\section*{The light-cone gauge propagator, its instantaneous term and the Mandelstam--Leibbrandt prescription}

\paragraph{Which coordinates, and which $n$?}
We use $\hbar=c=1$, Heaviside--Lorentz units with $e^2=4\pi\alpha$, and the metric $(+,-,-,-)$. Light-front components are $a^\pm=(a^0\pm a^3)/\sqrt2$ and $\mathbf a=(a_x,a_y)$. The transverse components are also written $a^r$, with $r,s=1,2$ summed when repeated, and $k^2$ means $k\cdot k$. Then
\begin{equation}
a\cdot b=a^+b^-+a^-b^+-\mathbf a\cdot\mathbf b,\qquad d^4x=dx^+dx^-d^2\mathbf x .
\end{equation}
The null vectors $n^\mu=(1,0,0,-1)/\sqrt2$ and $n^{*\mu}=(1,0,0,1)/\sqrt2$ give $n\cdot k=k^+$ and $n^*\cdot k=k^-$; the star is a label. In light-front components $n^-=1$ and the others vanish. Fields are expanded in $e^{-ik\cdot x}$ with measure $d^4k/(2\pi)^4$. With $\partial_\pm=\partial/\partial x^\pm$, this makes $i\partial_-=i\partial^+\to k^+$ and $\partial_r\to ik^r$. For $k^+\neq0$ the on-shell partner of $k$ is
\begin{equation}\label{eq:tilde}
\tilde k=k-\frac{k^2}{2k^+}\,n,\qquad \tilde k^-=\frac{\mathbf k^2}{2k^+},\qquad \tilde k^2=0 .
\end{equation}

\paragraph{What is to be shown?}
Couple the field to a prescribed source, not assumed conserved, through $\mathcal L=-\frac14F_{\mu\nu}F^{\mu\nu}-j\cdot A$, and impose $n\cdot A=A^+=0$. The propagator is defined by the vacuum amplitude, normalised to $Z[0]=1$:
\begin{equation}\label{eq:Z}
\ln Z[j]=-\frac12\int\frac{d^4k}{(2\pi)^4}\,j_\mu(-k)D^{\mu\nu}(k)j_\nu(k).
\end{equation}
The result has two equal forms,
\begin{align}
D^{\mu\nu}&=\frac{i\,d^{\mu\nu}}{k^2+i0},\qquad d^{\mu\nu}=-g^{\mu\nu}+\frac{n^\mu k^\nu+k^\mu n^\nu}{[k^+]},\label{eq:D}\\
D^{\mu\nu}&=\frac{i\,T^{\mu\nu}}{k^2+i0}+\frac{i\,n^\mu n^\nu}{[k^+]^2},\qquad T^{\mu\nu}=\epsilon_r^\mu\epsilon_r^\nu .\label{eq:split}
\end{align}
The two polarisation vectors are
\begin{equation}\label{eq:eps}
\epsilon_r^+=0,\qquad \epsilon_r^-=\frac{k^r}{[k^+]},\qquad \epsilon_r^s=\delta_{rs}.
\end{equation}
They obey $n\cdot\epsilon_r=k\cdot\epsilon_r=0$ for any $k^-$, so $T$ is doubly transverse. The bracket denotes the Mandelstam--Leibbrandt prescription,
\begin{equation}\label{eq:ML}
\frac1{[k^+]}=\frac{n^*\cdot k}{(n\cdot k)(n^*\cdot k)+i0}=\frac1{k^++i0\,\mathrm{sgn}\,k^-},
\end{equation}
and $1/[k^+]^2$ is minus its derivative with respect to $k^+$. We drop the bracket where $k^+\ne0$. There the last term of \eqref{eq:split} corresponds to the term
\begin{equation}\label{eq:Hinst}
H_{\rm inst}=\frac12\int dx^-d^2\mathbf x\;j^+\frac1{(i\partial_-)^2}\,j^+
\end{equation}
of the Hamiltonian that generates translations in $x^+$.

\subsection*{First derivation: the Gaussian functional integral}

\paragraph{Why are there no ghosts?}
Under $A_\mu\to A_\mu+\partial_\mu\Lambda$ the gauge condition changes by $n\cdot\partial\Lambda$. The Faddeev--Popov determinant $\det(n\cdot\partial)$ is therefore independent of $A$ and cancels in the normalised $Z$. We impose the condition by adding $-B\,n\cdot A$ to $\mathcal L$ and integrating over the multiplier $B$. The integral over $A$ and $B$ is Gaussian, so $Z=e^{iS}$, where $S=-\frac12\int d^4x\,j\cdot A$ is the action at its stationary point.

\paragraph{How is the kinetic operator inverted?}
The stationary point satisfies
\begin{equation}\label{eq:eom}
-k^2A^\nu+k^\nu(k\cdot A)=j^\nu+n^\nu B,\qquad n\cdot A=0 .
\end{equation}
Contraction with $k_\nu$ annihilates the left side and gives $B=-k\cdot j/k^+$. Contraction with $n_\nu$ removes $B$, because $n^2=0$, and gives $k\cdot A=n\cdot j/k^+$. Putting both back,
\begin{equation}
k^2A^\nu=-j^\nu+\frac{n^\nu(k\cdot j)+k^\nu(n\cdot j)}{k^+}=d^{\nu\rho}j_\rho .
\end{equation}
Comparison of $iS$ with \eqref{eq:Z} yields $D^{\mu\nu}=i\,d^{\mu\nu}/k^2$ wherever $k^2$ and $k^+$ are nonzero.

\paragraph{Where are the two photons in this tensor?}
The vectors $n,\tilde k,\epsilon_1,\epsilon_2$ form a basis. The first two are null with $n\cdot\tilde k=k^+$; the last two are orthogonal to them and have $\epsilon_r\cdot\epsilon_s=-\delta_{rs}$. Hence
\begin{equation}
g^{\mu\nu}=\frac{n^\mu\tilde k^\nu+\tilde k^\mu n^\nu}{k^+}-\epsilon_r^\mu\epsilon_r^\nu ,
\end{equation}
since both sides act alike on each basis vector. Inserting \eqref{eq:tilde} gives
\begin{equation}\label{eq:dT}
d^{\mu\nu}=T^{\mu\nu}+\frac{k^2\,n^\mu n^\nu}{(k^+)^2}.
\end{equation}
The factor $k^2$ cancels the photon pole in the second term, which produces \eqref{eq:split}. That term does not depend on $k^-$, so its Fourier transform contains $\delta(x^+)$: it is instantaneous in light-front time. Since $n\cdot j=j^+$, its contribution to \eqref{eq:Z} is $-i\int dx^+H_{\rm inst}$, with $H_{\rm inst}$ given by \eqref{eq:Hinst}.

\paragraph{Which $i0$ belongs to $1/k^+$?}
We define the vacuum amplitude by continuation from imaginary $x^0$. This means replacing $k^0$ by $(1+i\eta)k^0$, with $\eta\to0^+$, in every denominator. To first order in $\eta$,
\begin{equation}
k^2\to k^2+2i\eta\,(k^0)^2,\qquad k^+\to k^++\frac{i\eta\,k^0}{\sqrt2}.
\end{equation}
The first replacement is Feynman's $k^2+i0$. In the second, the imaginary part acts where $k^+=0$, and there $k^0=k^-/\sqrt2$. Its sign is thus that of $k^-$, which is the last form of \eqref{eq:ML}. Multiplying numerator and denominator by $k^-$ gives the other form. The relations $k^+/[k^+]=1$ and $k^+/[k^+]^2=1/[k^+]$ hold as distributions, so \eqref{eq:dT} survives with brackets in place.

\paragraph{Why may the contour be turned?}
In the $k^0$ plane the pole of \eqref{eq:ML} lies at $k^0=-k^3+i0\,\mathrm{sgn}\,k^3$. It is in the second or fourth quadrant, as are the Feynman poles. The anticlockwise Wick rotation to $k^0=ik^4$ therefore crosses none of these poles. By Cauchy's theorem it is allowed for integrands that have no other singularity in the closed first and third quadrants and decay fast enough for the arcs to vanish. It turns $1/[k^+]$ into $\sqrt2/(k^3+ik^4)$, which is locally integrable in the $(k^3,k^4)$ plane. The principal value, by contrast, is the mean of $1/(k^++i0)$ and $1/(k^+-i0)$. For each $k^3\ne0$ one of these has its pole in the first or third quadrant, and the rotation would collect a residue.

\paragraph{What does the rotation give in a definite case?}
For $M^2>0$ and $2p^+p^-<M^2$, take
\begin{equation}\label{eq:I}
I=\int\frac{dk^0dk^3}{[k^+]\,\bigl(2(k^+-p^+)(k^--p^-)-M^2+i0\bigr)^2}.
\end{equation}
Rotate $p^0=ip^4$ together with $k^0$, and put $\zeta=p^3+ip^4$ and $k^3+ik^4=\zeta+w$. The mean of $1/(\zeta+w)$ over a circle of fixed $|w|$ is $1/\zeta$ for $|w|<|\zeta|$ and zero for $|w|>|\zeta|$, by the geometric series. With $t=|w|^2$,
\begin{equation}\label{eq:Ival}
I=\frac{i\sqrt2\,\pi}{\zeta}\int_0^{|\zeta|^2}\frac{dt}{(t+M^2)^2}
=\frac{-2\pi i\,p^-}{M^2\,(M^2-2p^+p^-)} .
\end{equation}
The last step continues back by $\bar\zeta=-\sqrt2\,p^-$ and $|\zeta|^2=-2p^+p^-$.

\subsection*{Second derivation: the light-front Hamiltonian}

\paragraph{Which components are dynamical?}
Take $x^+$ as time, and begin with fields and sources whose Fourier transforms vanish near $k^+=0$. In light-front components
\begin{equation}
-\tfrac14F_{\mu\nu}F^{\mu\nu}=\tfrac12F_{+-}^2+F_{+r}F_{-r}-\tfrac12F_{12}^2 .
\end{equation}
For $A^+=0$ we have $F_{+-}=-\partial_-A^-$, $F_{-r}=-\partial_-A^r$ and $F_{+r}=-\partial_+A^r-\partial_rA^-$. Integration by parts turns $\partial_rA^-\partial_-A^r$ into $\partial_-A^-\partial_rA^r$, and $F_{12}^2$ into $\partial_sA^r\partial_sA^r-(\partial_rA^r)^2$. The terms then complete a square:
\begin{equation}
\mathcal L=\partial_+A^r\partial_-A^r-\tfrac12\partial_sA^r\partial_sA^r+\tfrac12(\partial_-A^-+\partial_rA^r)^2-j^+A^-+j^rA^r .
\end{equation}
No $\partial_+A^-$ appears, so the equation for $A^-$ is a constraint.

\paragraph{Where does the instantaneous term come from?}
Write $A^-=a^-+\Phi$ with $a^-=-\partial_-^{-1}\partial_rA^r$, and set $a^+=0$, $a^r=A^r$. In momentum space this is $a^\mu=\epsilon_r^\mu A^r$, with the vectors \eqref{eq:eps}. The source couples to $a$ through $-j\cdot a$, and the terms containing $\Phi$ are $\frac12(\partial_-\Phi)^2-j^+\Phi$. Their variation gives $(i\partial_-)^2\Phi=j^+$, and on this solution they equal $-\frac12j^+\Phi$ after an integration by parts. The term linear in $\partial_+A^r$ drops out of the Legendre transform, leaving
\begin{equation}\label{eq:H}
H=\int dx^-d^2\mathbf x\,\Bigl(\tfrac12\partial_sA^r\partial_sA^r+j\cdot a\Bigr)+H_{\rm inst},
\end{equation}
with $H_{\rm inst}$ as in \eqref{eq:Hinst}.

\paragraph{What fixes the commutator?}
Expand the field at fixed $x^+$ as
\begin{equation}\label{eq:modes}
A^r=\int d\mu\,\bigl(b_r\,e^{-ik^+x^-+i\mathbf k\cdot\mathbf x}+\text{h.c.}\bigr),\qquad d\mu=\frac{\theta(k^+)\,dk^+d^2\mathbf k}{(2\pi)^3\,2k^+}.
\end{equation}
Up to a total derivative, the free Lagrangian becomes $\int d\mu\,b_r^\dagger(i\partial_+-\tilde k^-)b_r$. This describes oscillators of frequency $\tilde k^-$ with
\begin{equation}
[b_r(k),b_s^\dagger(k')]=(2\pi)^3\,2k^+\,\delta_{rs}\,\delta(k^+-k'^+)\,\delta^2(\mathbf k-\mathbf k').
\end{equation}
The vacuum is the state annihilated by all $b_r$.

\paragraph{How do on-shell photons make an off-shell propagator?}
In the interaction picture, with $\mathcal T$ denoting ordering in $x^+$,
\begin{equation}
\langle\mathcal T\,a^\mu(x)a^\nu(0)\rangle=\int d\mu\;T^{\mu\nu}\bigl(\theta(x^+)e^{-i\tilde k\cdot x}+\theta(-x^+)e^{i\tilde k\cdot x}\bigr).
\end{equation}
The tensor $T$ is independent of $k^-$ and even under $k\to-k$, so it factors out of the Fourier transform. For $k^+>0$ the first ordering contributes
\begin{equation}
\frac1{2k^+}\int_0^\infty dx^+e^{i(k^--\tilde k^-+i0)x^+}=\frac{i}{2k^+(k^--\tilde k^-+i0)}=\frac i{k^2+i0}.
\end{equation}
For $k^+<0$ the second ordering gives $i/\bigl(2k^+(k^--\tilde k^--i0)\bigr)$, which is again $i/(k^2+i0)$ because $k^+$ is negative. The physical photons thus propagate with $iT^{\mu\nu}/(k^2+i0)$.

\paragraph{How is the full propagator recovered?}
For a prescribed source $H_{\rm inst}$ is a number, and the remaining interaction in \eqref{eq:H} is linear in the oscillators. Wick's theorem sums the Dyson series to
\begin{equation}
\ln Z=-\frac12\int d^4x\,d^4x'\,j_\mu(x)\langle\mathcal T\,a^\mu(x)a^\nu(x')\rangle j_\nu(x')-i\int dx^+H_{\rm inst}.
\end{equation}
Comparison with \eqref{eq:Z} gives \eqref{eq:split}. The components of $T$ are $T^{+\nu}=0$, $T^{rs}=\delta_{rs}$, $T^{-r}=k^r/k^+$ and $T^{--}=\mathbf k^2/(k^+)^2$. The first three sets agree with those of $d$. Over the common denominator $k^2+i0$, the instantaneous term changes the last into
\begin{equation}
\frac{\mathbf k^2+k^2}{(k^+)^2}=\frac{2k^-}{k^+}=d^{--},
\end{equation}
which establishes \eqref{eq:D}.

\paragraph{What is the integration constant of the constraint?}
To admit $k^+=0$ we need a boundary condition for $(i\partial_-)^{-1}$. At fixed $k^-\ne0$, the residue theorem gives for the dynamical field
\begin{equation}
\int\frac{dk^+}{2\pi}\,\frac{i\,e^{-ik^+x^-}}{2k^+k^--\mathbf k^2+i0}=\frac{\theta(k^-x^-)}{2|k^-|}\,e^{-i\mathbf k^2x^-/(2k^-)}.
\end{equation}
Positive frequencies $k^-$ travel towards larger $x^-$, and negative ones towards smaller $x^-$. We require the constrained field $A^-$ to have this same one-sided support. The solutions of $i\partial_-G=\delta(x^-)$ are $G=-i\theta(x^-)+C(k^-)$, and the requirement selects
\begin{equation}
G=-i\,\mathrm{sgn}(k^-)\,\theta(k^-x^-),\qquad \int dx^-e^{ik^+x^-}G=\frac1{k^++i0\,\mathrm{sgn}\,k^-}.
\end{equation}
This is \eqref{eq:ML}. It is odd under $k\to-k$, as the integrations by parts require. Convolution preserves the one-sided support, and applying $G$ twice gives $1/[k^+]^2$.

\paragraph{Does this route give the same integral?}
In \eqref{eq:I} use $dk^0dk^3=dk^+dk^-$, take $p^->0$, and integrate over $k^+$ first. The simple pole lies below the real axis for $k^->0$, and the double pole lies below it for $k^->p^-$. The integral vanishes when both are on the same side, which leaves $0<k^-<p^-$. Closing around the simple pole gives
\begin{equation}
I=-2\pi i\int_0^{p^-}\frac{dk^-}{\bigl(M^2-2p^+(p^--k^-)\bigr)^2}=\frac{-2\pi i\,p^-}{M^2\,(M^2-2p^+p^-)},
\end{equation}
in agreement with the Wick-rotated value \eqref{eq:Ival}.

\subsection*{What each route assumes}

\paragraph{The functional route.}
It assumes an Abelian field, a prescribed source, $n^2=0$, and the Faddeev--Popov form of the gauge-fixed integral. Its boundary condition is the continuation in $x^0$, applied to both denominators. The vector $n^*$ enters through the choice of time axis, which points along $n+n^*$. No Fock space is used, and the Hamiltonian term is read off from $\ln Z$.

\paragraph{The Hamiltonian route.}
It assumes the same field and source, evolution in $x^+$, vanishing surface terms, and the Fock vacuum of the modes with $k^+>0$. These premises give \eqref{eq:D} and \eqref{eq:split} for $k^+\ne0$. The support condition on $A^-$ is a further premise, through which $n^*$ enters by way of $x^-=n^*\cdot x$. No continuation to imaginary time is used.

\paragraph{Is the last term still instantaneous?}
With $\mathrm P$ the principal value, the Sokhotski--Plemelj formula gives
\begin{equation}
\frac1{[k^+]}=\mathrm P\frac1{k^+}-i\pi\,\mathrm{sgn}(k^-)\,\delta(k^+).
\end{equation}
The second term depends on $k^-$ and so is not local in $x^+$. The identification with \eqref{eq:Hinst} therefore holds for sources whose transforms vanish near $k^+=0$, whereas \eqref{eq:split} with brackets needs no such restriction.

\paragraph{What does a conserved source see?}
If $k\cdot j=0$, the terms of $d$ that contain $1/[k^+]$ drop out of \eqref{eq:Z}, and $-ig^{\mu\nu}/(k^2+i0)$ remains. For a static charge density, $k^0=0$ and $j^+=j^0/\sqrt2$. For $k^3\ne0$, the two terms of \eqref{eq:split} then contribute $i|j^0|^2$ times
\begin{equation}
-\frac{\mathbf k^2}{(k^3)^2\,\bigl(\mathbf k^2+(k^3)^2\bigr)}+\frac1{(k^3)^2}=\frac1{\mathbf k^2+(k^3)^2}.
\end{equation}
The instantaneous term cancels the double pole of the transverse part and leaves the repulsive Coulomb kernel.

The instantaneous term exceeds the magnitude of the negative transverse part at every $k^3$, as the figure shows by plotting both, with the Coulomb kernel they add up to, against $k^3/|\mathbf k|$ at fixed transverse momentum $\mathbf k$. For $k^3\ll|\mathbf k|$ both grow as $1/(k^3)^2$, while the kernel levels off at $1/\mathbf k^2$. For $k^3\gg|\mathbf k|$ the transverse part falls as $1/(k^3)^4$, and the instantaneous term alone supplies nearly the whole kernel.

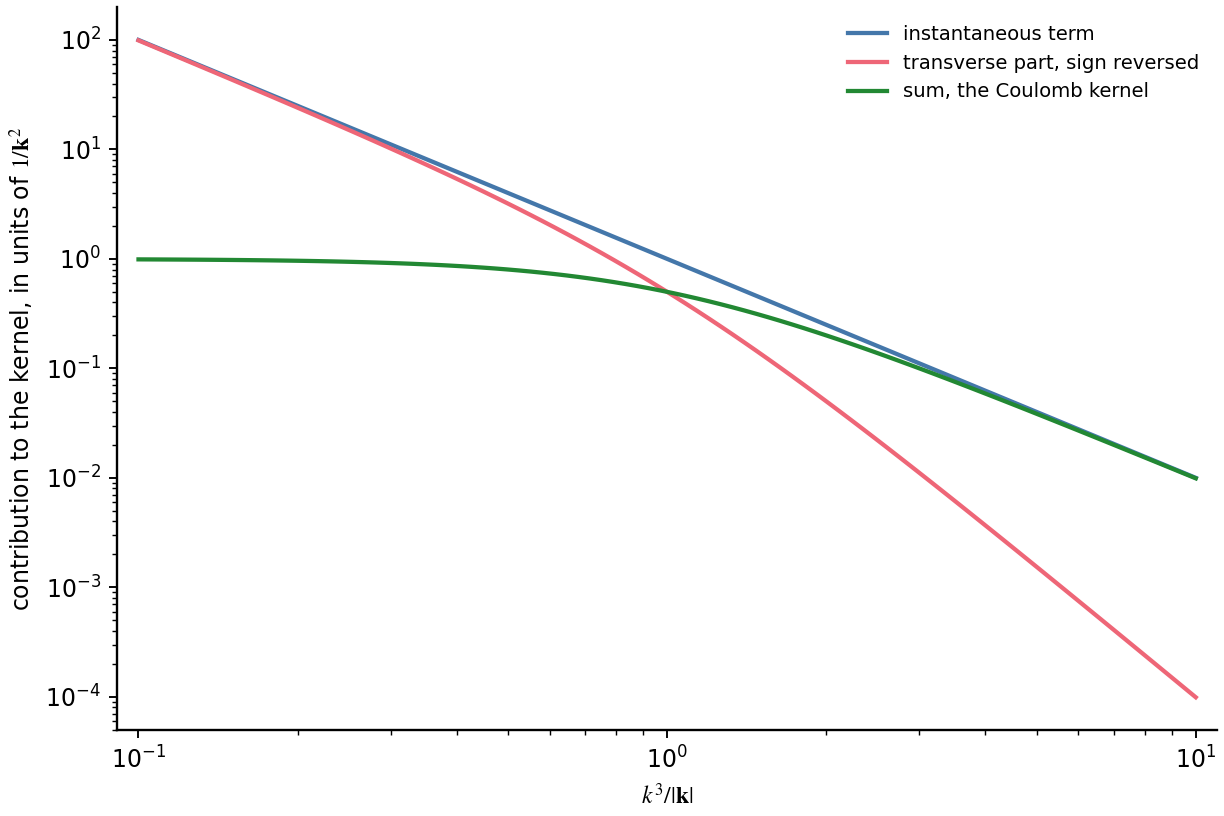

\subsection*{The Schwinger term from the electron--photon wave function}

\paragraph{Which vertex is needed?}
Let $j^\mu=e\bar\Psi\gamma^\mu\Psi$ for an electron of mass $m$. We work to order $e^2$ and assume that all constituents have positive plus momentum, with no added contribution concentrated at $k^+=0$. In the chiral representation, with the left-handed components first, the light-front helicity spinors are
\begin{equation}
u_\uparrow=\frac{(m,\,0,\,\lambda,\,p_R)^{\mathsf T}}{\sqrt\lambda},\qquad u_\downarrow=\frac{(-p_L,\,\lambda,\,0,\,m)^{\mathsf T}}{\sqrt\lambda},
\end{equation}
where $\lambda=\sqrt2\,p^+$ and $p_{R,L}=p_x\pm ip_y$. An electron of momentum $P$, with $\mathbf P=0$, emits a photon with $k^+=zP^+$ and transverse momentum $\mathbf k$. It is left with $p^+=(1-z)P^+$ and $\mathbf p=-\mathbf k$. The coupling $j\cdot a$ contains the vectors \eqref{eq:eps}, and multiplication gives $\bar u_{h'}(p)\,\gamma\cdot\epsilon_r\,u_h(P)=(W_r)_{h'h}/\sqrt{1-z}$. In terms of Pauli matrices acting on helicity,
\begin{equation}
W_1=\frac{2-z}{z}k_x-ik_y\sigma_3+imz\sigma_2,\qquad W_2=\frac{2-z}{z}k_y+ik_x\sigma_3-imz\sigma_1 .
\end{equation}

\paragraph{How is the wave function normalised?}
The energy denominator, multiplied by $2P^+$, is
\begin{equation}
m^2-\frac{\mathbf k^2+m^2}{1-z}-\frac{\mathbf k^2}{z}=-\frac{\Delta(\mathbf k)}{z(1-z)},\qquad \Delta(\mathbf k)=\mathbf k^2+z^2m^2 .
\end{equation}
The first-order amplitude is $e\,\bar u\,\gamma\cdot\epsilon_r\,u$ divided by this quantity. States normalised as in \eqref{eq:modes} have the two-body measure $dz\,d^2\mathbf k/\bigl(16\pi^3z(1-z)\bigr)$. Absorbing $1/\sqrt{z(1-z)}$ into the amplitude gives
\begin{equation}
\psi_r(z,\mathbf k)=-\frac{e\sqrt z\;W_r(\mathbf k)}{\Delta(\mathbf k)},\qquad\text{with measure}\quad\frac{dz\,d^2\mathbf k}{16\pi^3}.
\end{equation}

\paragraph{Which matrix element isolates the moment?}
Define the form factors by the vertex $F_1\gamma^\mu+F_2\,i\sigma^{\mu\nu}q_\nu/(2m)$, with $q=P'-P$ and $\sigma^{\mu\nu}=\frac i2[\gamma^\mu,\gamma^\nu]$, so that $F_2(0)=(g-2)/2$. Choose $q^+=0$, for which the current creates no pairs. The spinors give $\bar u_{h'}(P')\gamma^+u_h(P)=2P^+\delta_{h'h}$ and $\bar u_\uparrow(P')u_\downarrow(P)=q_L$. By the Gordon identity, the helicity-flip element of $j^+/(2eP^+)$ is then $-q_LF_2/(2m)$. The photon is a spectator, and its momentum relative to the final state is $\mathbf k'=\mathbf k-z\mathbf q$. Hence
\begin{equation}\label{eq:overlap}
-\frac{q_L}{2m}F_2=\int\frac{dz\,d^2\mathbf k}{16\pi^3}\,\bigl(\psi_r^\dagger(z,\mathbf k')\,\psi_r(z,\mathbf k)\bigr)_{\uparrow\downarrow}.
\end{equation}

\paragraph{Where has the instantaneous term gone?}
It is of order $e^2$ and contains no photon field. Acting on one electron, it either shifts the mass, which is absorbed in $m$, or creates a three-fermion component, whose overlap is of order $e^4$. The term of order $e^2$ obtained by eliminating the constrained half of $\Psi$ likewise shifts the mass or creates components with overlap of order $e^4$. The one-particle component has no flip, because the matrix element of $\gamma^+$ is diagonal in helicity. Thus \eqref{eq:overlap} contains the whole flip at order $e^2$.

\paragraph{How does the integral close?}
The matrices give
\begin{equation}
\bigl(W_r^\dagger(\mathbf k')W_r(\mathbf k)\bigr)_{\uparrow\downarrow}=2m(1-z)(k'_L-k_L)=-2mz(1-z)\,q_L ,
\end{equation}
and therefore
\begin{equation}
F_2=\frac{e^2m^2}{4\pi^3}\int_0^1dz\int d^2\mathbf k\,\frac{z^2(1-z)}{\Delta(\mathbf k')\,\Delta(\mathbf k)} .
\end{equation}
At $\mathbf q=0$ the transverse integral is $\int d^2\mathbf k/\Delta^2=\pi/(z^2m^2)$, so
\begin{equation}
F_2(0)=\frac\alpha\pi\int_0^1(1-z)\,dz=\frac{\alpha}{2\pi}.
\end{equation}
The last integrand is finite at $z=0$, so the $1/k^+$ of the polarisation vectors calls for no prescription here. Restricting the photon to $z>\delta$ multiplies the result by $(1-\delta)^2$, which is 0.9801 for $\delta$ = 0.01 and tends to one as $\delta\to0$. With $1/\alpha$ = 137.036, the two physical polarisations give the Schwinger term $F_2(0)$ = 0.00116141.